# How much does radial diffusion change the $2E_3(k\tau/2)$ survival formula for a heated precursor line?

## Question

I am modelling the delivery of a cobalt carbonyl precursor (free of nickel carbonyl, so there is one reacting species) through a line held at 80 °C. For the model line I assume a radius $R$ = 2 mm, a length $L$ = 2 m, a mean gas speed $U$ = 1 m/s and a first-order gas-phase decomposition constant $k$ = 0.1 s⁻¹ at that temperature. The mean residence time is $\tau=L/U$ = 2 s.

For Poiseuille flow without diffusion, the flow-averaged surviving fraction is

$$F_0=2E_3(k\tau/2),\qquad E_3(a)=\int_1^\infty \frac{e^{-as}}{s^3}\,ds,$$

which gives 0.8326. Where does the neglect of diffusion across the streamlines enter, and what is the first correction when I drop it? How large is it for an assumed diffusivity $D$ = 0.5 cm²/s?

## Answer

The first correction lowers the survival and is proportional to $\varepsilon=D\tau/R^2$. Your line lies far outside the range of that term, so its size has to come from the opposite limit, large $\varepsilon$. The survival then drops from 0.8326 to 0.8188. These numbers rest on your assumed parameters and belong to the model line, not to a real cobalt carbonyl.

### Where the assumption enters

Take steady, isothermal, fully developed laminar flow at constant density. The precursor is dilute and enters with uniform concentration, $k$ and $D$ are constants, and the wall neither consumes nor releases precursor. Diffusion along the axis is omitted throughout. With $c$ the concentration divided by its inlet value, $r$ the radial coordinate and $z$ the axial one,

$$2U\left(1-\frac{r^2}{R^2}\right)\frac{\partial c}{\partial z}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)-kc .$$

Introduce

$$x=\frac zL,\qquad w=1-\frac{r^2}{R^2},\qquad a=\frac{k\tau}{2},\qquad \varepsilon=\frac{D\tau}{R^2}.$$

Here $w$ is the local speed divided by the speed on the axis, so $w=0$ is the wall and $w=1$ the axis. The radial Laplacian becomes $(4/R^2)\,\partial_w[(1-w)\,\partial_w]$, and the balance reads

$$w\,\partial_x c=2\varepsilon\,\partial_w\big[(1-w)\,\partial_w c\big]-a\,c. \tag{1}$$

The conditions are $c=1$ at $x=0$, $\partial_w c=0$ at the wall, and regularity on the axis. A ring $dw$ carries the fraction $2w\,dw$ of the flow, so the surviving fraction is

$$F=\int_0^1 2w\,c(1,w)\,dw .$$

**The assumption is the step $\varepsilon=0$ in (1).** It removes the one term that couples different streamlines. Each streamline then decays by itself,

$$c_0=e^{-ax/w},$$

and the substitution $s=1/w$ gives

$$F_0=\int_0^1 2w\,e^{-a/w}\,dw=2E_3(a).$$

This solution is rich in precursor on the axis and depleted near the slow wall region. The dropped term acts on that gradient.

### The first correction

The change in $F$ can be found without solving for the change in $c$. Define

$$\phi(x,w)=e^{-a(1-x)/w},$$

the probability that a molecule at $(x,w)$ reaches the outlet intact if it stays on its streamline. It obeys $w\,\partial_x\phi=a\phi$. When we differentiate the flow average of $\phi c$ and use (1), the reaction terms cancel:

$$\frac{d}{dx}\int_0^1 2w\,\phi c\,dw=4\varepsilon\int_0^1\phi\,\partial_w\big[(1-w)\,\partial_w c\big]dw .$$

Integrate the right side by parts. The boundary terms vanish, because $\partial_w c=0$ at the wall and $1-w=0$ on the axis. The integral on the left equals $F_0$ at $x=0$, where $c=1$, and equals $F$ at $x=1$, where $\phi=1$. Integration along the line therefore gives, for any $\varepsilon$,

$$F-F_0=-4\varepsilon\int_0^1\!dx\int_0^1\!dw\,(1-w)\,\partial_w\phi\;\partial_w c. \tag{2}$$

To first order in $\varepsilon$, replace $c$ by $c_0$ on the right. The product of the gradients is

$$\partial_w\phi\;\partial_w c_0=\frac{a^2x(1-x)}{w^4}\,e^{-a/w}.$$

The $x$ integral contributes $1/6$. With $s=1/w$, the $w$ integral is

$$\int_1^\infty s(s-1)\,e^{-as}\,ds=e^{-a}\left(\frac1{a^2}+\frac2{a^3}\right).$$

Collecting the factors, for $\varepsilon\to0$ at fixed $k\tau>0$,

$$\boxed{F\simeq 2E_3\!\left(\frac{k\tau}{2}\right)-\frac23\,\frac{D\tau}{R^2}\left(1+\frac{4}{k\tau}\right)e^{-k\tau/2}} \tag{3}$$

The correction is negative because $c_0$ and $\phi$ both increase towards the axis. Diffusion moves precursor down its gradient, onto streamlines where its chance of reaching the outlet is smaller.

As a check, take $k\tau$ = 2. A numerical solution of (1), with $c$ expanded in polynomials of $w$, gives an initial slope $dF/d\varepsilon$ of −0.736. Equation (3) gives −0.736.

### How far the correction can go

A molecule with transit time $t$ survives with probability $e^{-kt}$. Hence $F=\langle e^{-kt}\rangle$, averaged over a distribution of transit times that depends on the flow and on $D$ but not on $k$.

Integrating (1) over the cross-section gives

$$\frac{d}{dx}\int_0^1 2w\,c\,dw=-2a\int_0^1 c\,dw .$$

Since $c=1$ at $k=0$, this yields $F=1-k\tau$ to first order in $k$. The mean transit time is thus $\langle t\rangle=\tau$ for any $D$. The exponential is convex, so Jensen's inequality gives

$$F\ge e^{-k\tau}. \tag{4}$$

Diffusion cannot push the survival below the plug-flow value $e^{-k\tau}$. Equation (3) crosses this bound at

$$\varepsilon_*=\frac{3\,e^{a}\,\big[2E_3(a)-e^{-2a}\big]}{2\,(1+2/a)},$$

so $\varepsilon<\varepsilon_*$ is a necessary condition for using it.

Your line has $k\tau$ = 0.200 and a plug-flow survival of 0.8187. The largest possible drop from $F_0$ is 0.0139. The first-order term is $\varepsilon$ times −12.7, and it uses up that whole allowance at $\varepsilon_*$ = 0.00109.

Your actual value is $\varepsilon$ = 25, larger than $\varepsilon_*$ by a factor of 2.3 × 10⁴. Equation (3) would change the fraction by −317, which violates (4). **Radial diffusion is not a small perturbation in this line.**

A wider tube does not change this at fixed $D$, length and volume flow $Q$. Since $\tau=\pi R^2L/Q$, we have $\varepsilon=\pi DL/Q$, which is independent of the radius.

### The size of the correction in your line

For large $\varepsilon$, expand in modes $c=e^{-\lambda x}f(w)$. Equation (1) becomes

$$2\varepsilon\,\big[(1-w)f'\big]'=(a-\lambda w)\,f,$$

and its integral over the cross-section gives

$$\lambda=a\,\frac{\int_0^1 f\,dw}{\int_0^1 wf\,dw}. \tag{5}$$

At leading order the slowest mode is flat, $f=1$, so $\lambda=2a$. Put these values into the right side of the mode equation and integrate once from the wall:

$$2\varepsilon(1-w)f'=a\,w(1-w),\qquad\text{so}\qquad f=1+\frac{a\,w^2}{4\varepsilon}.$$

Inserting this profile in (5) gives

$$\lambda=2a-\frac{a^2}{12\,\varepsilon}+O(\varepsilon^{-2}).$$

The modes are orthogonal with weight $w$. The uniform inlet profile therefore gives the slowest mode the weight $\left(\int_0^1 2wf\,dw\right)^2/\int_0^1 2wf^2\,dw=1-O(\varepsilon^{-2})$ in $F$. The other modes share the remainder and decay faster. For $\varepsilon\to\infty$ at fixed $k\tau$,

$$F=\exp\left[-k\tau+\frac{(k\tau)^2}{48\,\varepsilon}+O(\varepsilon^{-2})\right]. \tag{6}$$

For the model line at 80 °C:

| Treatment | Surviving fraction |
|---|---|
| No diffusion, $2E_3(k\tau/2)$ | 0.83258 |
| Large-$\varepsilon$ result (6) | 0.81876 |
| Numerical solution of (1) | 0.81876 |
| Plug-flow bound (4) | 0.81873 |

Radial diffusion closes 99.8 % of the gap between the $E_3$ formula and plug flow, and lowers the survival by 1.38 percentage points. The decomposed fraction rises from 16.7 % to 18.1 %, so 8.3 % more precursor decomposes in the model line than the diffusion-free formula predicts.

The surviving fraction $F$ is plotted against $D$ at fixed $k\tau$ = 0.200, $\tau$ = 2 s and $R$ = 2 mm, with the approximations (3) and (6) cut off where they leave the range between $F_0$ and $e^{-k\tau}$. The numerical solution falls from $F_0$ to the plug-flow value and follows (3) only at the smallest diffusivities; (3) reaches the plug-flow bound already at $D$ = 2.2 × 10⁻⁵ cm²/s, where $\varepsilon=\varepsilon_*$. The model line, at $D$ = 0.5 cm²/s, lies far on the other side, where (6) holds and the survival is almost that of plug flow.

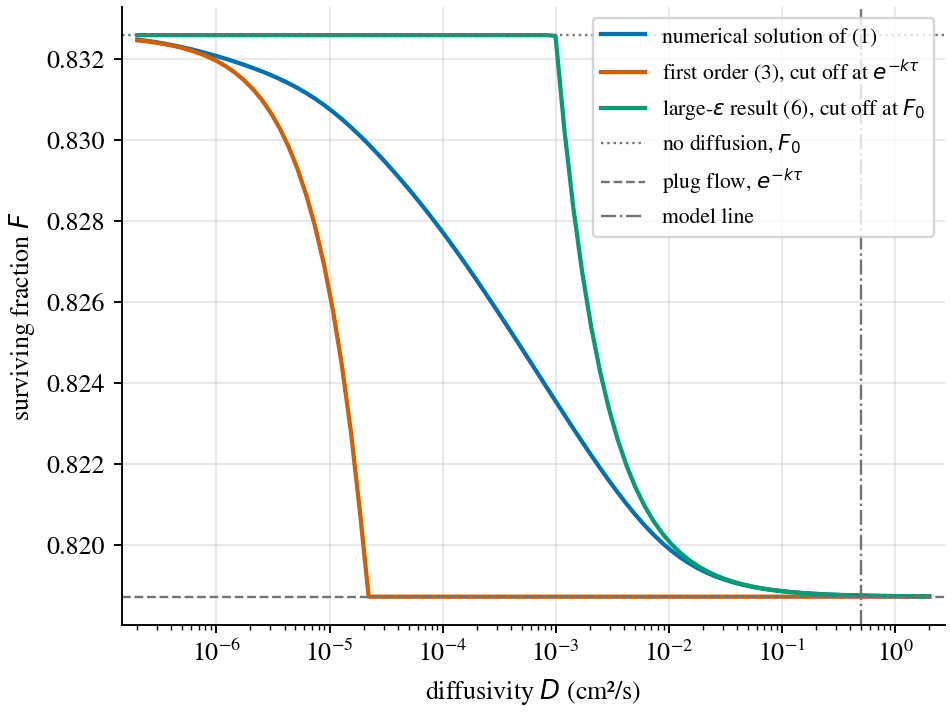

